# Chromium–boron pairing in a p-type wafer: when the boron runs short

## Problem

A model p-type silicon solar wafer is held at 200 °C until the reaction

$$\mathrm{Cr_i^+ + B_s^- \rightleftharpoons (CrB)^0}$$

is in equilibrium. Here $\mathrm{Cr_i^+}$ is interstitial chromium and $\mathrm{B_s^-}$ is substitutional boron. The data are:

- total boron, paired and unpaired: $N$ = 10¹⁶ cm$^{-3}$
- total chromium, light load: $M_1$ = 10¹⁴ cm$^{-3}$
- total chromium, heavy load: $M_2$ = 5 × 10¹⁵ cm$^{-3}$
- pair constant at this temperature: $K$ = 2 × 10⁻¹⁶ cm$^3$, an assumed value

The model has these premises. Each pair holds one chromium and one boron. All unpaired chromium and boron is singly ionised, and no other dopants, complexes or precipitates are present. The dilute law of mass action holds, with the same $K$ for both loads.

Let $P$ be the pair concentration, $m=M-P$ the unpaired chromium, and $E=M/m$ the enhancement, which is the ratio of total to unpaired chromium.

**(a)** Derive $P$ from $N$, $M$ and $K$, and show that it stays below both $N$ and $M$.

**(b)** Find $P$, $m$ and $E$ for both loads.

**(c)** Find the condition under which the dilute formula $E_0=1+KN$ gives the pairing contribution $E-1$ correctly.

**(d)** Find the chromium load at which $E-1$ has dropped 10 % below its dilute value $KN$.

## Solution

### Step 1. Count what is left unpaired

**Pause and predict.** Each new pair uses up one chromium. What else does it use up, and which concentrations therefore belong in the law of mass action?

It also uses up one boron. The unpaired concentrations are $M-P$ and $N-P$, so

$$K=\frac{P}{(N-P)(M-P)}.$$

The right side has the unit cm$^{-3}$/cm$^{-6}$ = cm$^3$, which matches $K$. Multiplying out and dividing by $K$ gives

$$P^2-SP+NM=0,\qquad S=N+M+\frac1K.$$

Each term of the quadratic has the unit cm$^{-6}$.

The charges confirm that the wafer stays p-type. With hole concentration $p$ and electron concentration $n$, neutrality requires

$$p-n=(N-P)-(M-P)=N-M,$$

which is positive for both loads.

### Step 2. Choose the root

**Pause and predict.** A quadratic has two roots. Which one can be a pair concentration?

Consider $f(P)=P^2-SP+NM=(N-P)(M-P)-P/K$. At $P=0$ it equals $NM>0$. At $P=\min(N,M)$ the product vanishes and $f=-P/K<0$. One root therefore lies between 0 and $\min(N,M)$. The product of the two roots is $NM$, so the other root is larger than $\max(N,M)$ and would leave negative unpaired concentrations. The physical root is the smaller one:

$$\boxed{P=\frac{S-\sqrt{S^2-4NM}}{2}},\qquad 0<P<\min(N,M).$$

The square root is real, because

$$S^2-4NM=(N-M)^2+\frac{2(N+M)}{K}+\frac1{K^2}>0.$$

As $1/K\to0$, the square root tends to $|N-M|$ and $P$ tends to $\min(N,M)$. Strong binding thus pairs off the scarcer partner. This completes part (a).

Multiplying numerator and denominator by $S+\sqrt{S^2-4NM}$ gives an equivalent form that avoids subtracting two nearly equal numbers at light load:

$$P=\frac{2NM}{S+\sqrt{S^2-4NM}}.$$

### Step 3. Put in the two loads

**Pause and predict.** The heavy load contains 50 times as much chromium as the light one. Will it form that many times as many pairs, or fewer?

First, $1/K$ = 5.00 × 10¹⁵ cm$^{-3}$.

*Light load.* The sum is $S_1$ = 1.510 × 10¹⁶ cm$^{-3}$, and the square root is 1.497 × 10¹⁶ cm$^{-3}$. The second form gives

$P_1$ = 2 × (10¹⁶ cm$^{-3}$) × (10¹⁴ cm$^{-3}$) / (3.007 × 10¹⁶ cm$^{-3}$) = 6.65 × 10¹³ cm$^{-3}$.

*Heavy load.* The sum is $S_2$ = 2.000 × 10¹⁶ cm$^{-3}$, and the square root is 1.414 × 10¹⁶ cm$^{-3}$. The first form gives

$P_2$ = (2.000 × 10¹⁶ cm$^{-3}$ − 1.414 × 10¹⁶ cm$^{-3}$) / 2 = 2.93 × 10¹⁵ cm$^{-3}$.

The number of pairs grows by a factor of 44.0, less than the chromium load does.

For the enhancement, the law of mass action gives $P/m=K(N-P)$, and therefore

$$E=\frac{M}{m}=1+\frac Pm=1+K(N-P).$$

It is the *unpaired* boron that sets the enhancement. The results for part (b) are:

| Quantity | Light load | Heavy load |
|---|---|---|
| $P$ (cm$^{-3}$) | 6.65 × 10¹³ | 2.93 × 10¹⁵ |
| $m=M-P$ (cm$^{-3}$) | 3.35 × 10¹³ | 2.07 × 10¹⁵ |
| paired share of chromium, $P/M$ (%) | 66.5 | 58.6 |
| $E$ | 2.987 | 2.414 |
| $E_0=1+KN$ | 3.000 | 3.000 |

### Step 4. Find the condition for the dilute formula

**Pause and predict.** The dilute formula replaces $N-P$ by $N$. Which ratio measures the resulting error in $E-1$?

Since $E-1=K(N-P)$, the pairing contribution falls below $KN$ by the fraction

$$\varphi=\frac{KN-(E-1)}{KN}=\frac PN.$$

To bound this fraction without solving for $P$, write the quadratic as $P(S-P)=NM$:

$$\frac PN=\frac{M}{N+1/K+(M-P)}.$$

The bracket $M-P$ lies between 0 and $M$. With $x=M/(N+1/K)$, it follows that

$$\frac{x}{1+x}<\varphi<x.$$

Both bounds are small when $x$ is small, and the lower bound prevents $\varphi$ from being small otherwise. The dilute pairing contribution $KN$ is therefore accurate if and only if

$$M\ll N+\frac1K.$$

This answers part (c). The condition concerns $E-1$. The whole factor $E$ lies below $E_0$ by the fraction $\varphi\,KN/(1+KN)$, which is also small at any load if $KN\ll1$, because $\varphi<1$.

For the heavy load, $x$ = 0.333. The bounds are 0.250 and 0.333, and the value $\varphi$ = 0.293 lies between them. For the light load, $\varphi$ = 0.00665.

### Step 5. Find the load for a chosen loss

**Pause and predict.** Part (d) fixes $\varphi=P/N$ and asks for $M$. Must the square root be inverted?

No. Put $P=\varphi N$ into $P=K(N-P)m$:

$$\varphi N=K(1-\varphi)N\,m\quad\Rightarrow\quad m=\frac{\varphi}{(1-\varphi)K}.$$

Adding the paired chromium gives

$$M=P+m=\varphi N+\frac{\varphi}{(1-\varphi)K}.$$

Both terms have the unit cm$^{-3}$, and both increase with $\varphi$. For $\varphi$ = 10 %,

$M$ = 1.00 × 10¹⁵ cm$^{-3}$ + 5.56 × 10¹⁴ cm$^{-3}$ = 1.56 × 10¹⁵ cm$^{-3}$.

Below this load the loss in $E-1$ is less than 10 %, and above it the loss is greater. The light load lies below the limit and the heavy load above it.

The full pairing contribution $E-1=K(N-P)$ is compared here with its dilute value $KN$ as the chromium load $M$ varies, with $N$ = 10¹⁶ cm$^{-3}$ and $K$ = 2 × 10⁻¹⁶ cm$^3$ held fixed. The two nearly coincide at the light load, differ by 10 % at the limit from part (d), and are clearly apart at the heavy load.

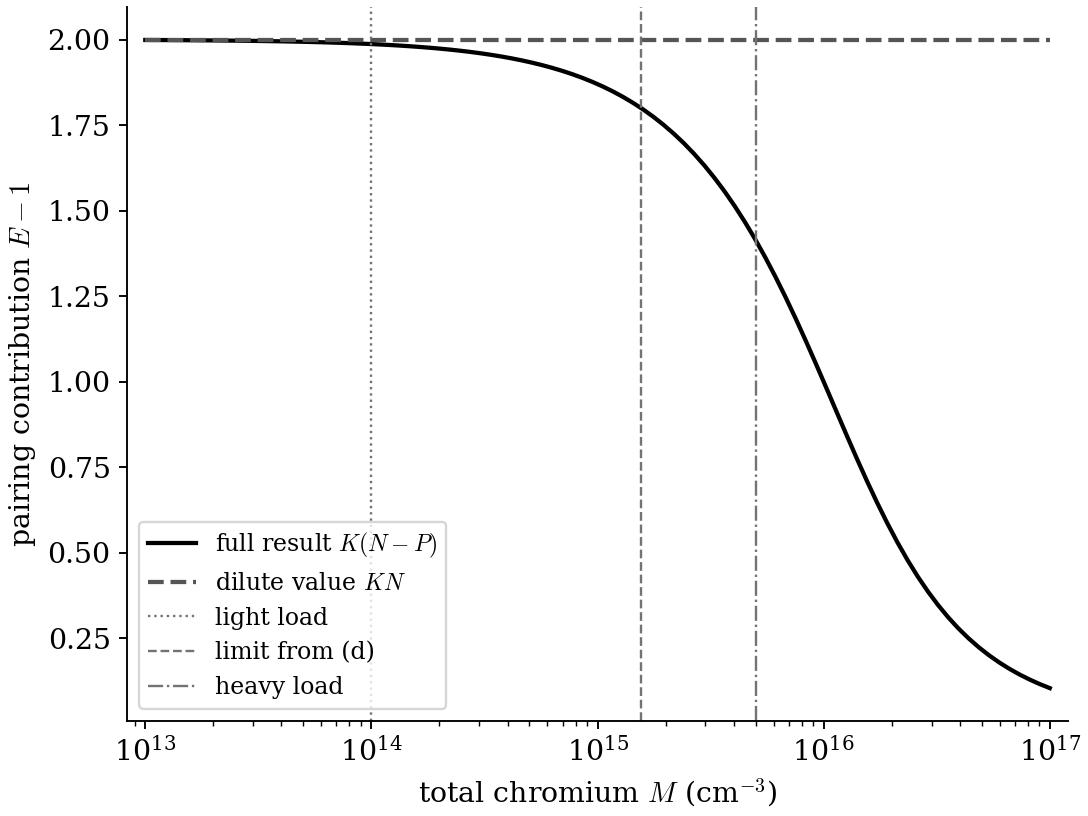

### Step 6. Follow the formula to its ceiling

**Pause and predict.** With $N$ and $K$ held fixed, what do $P$ and $E$ approach as $M$ grows without bound?

Solving $P=K(N-P)m$ for $P$ gives

$$P=N\,\frac{Km}{1+Km}.$$

Because $P<N$, the unpaired chromium $m=M-P$ exceeds $M-N$ and grows without bound. Hence $P\to N$ and $E=1+K(N-P)\to1$. In this mathematical limit the boron is fully occupied, and further chromium remains unpaired.

## Answers

- **(a)** $P=\tfrac12\left[S-\sqrt{S^2-4NM}\right]$ with $S=N+M+1/K$, and $P<\min(N,M)$.
- **(b)** Light load: $P$ = 6.65 × 10¹³ cm$^{-3}$, $m$ = 3.35 × 10¹³ cm$^{-3}$, $E$ = 2.987. Heavy load: $P$ = 2.93 × 10¹⁵ cm$^{-3}$, $m$ = 2.07 × 10¹⁵ cm$^{-3}$, $E$ = 2.414.
- **(c)** $M\ll N+1/K$.
- **(d)** $M$ = 1.56 × 10¹⁵ cm$^{-3}$.

The numerical answers belong to the model with the assumed $K$.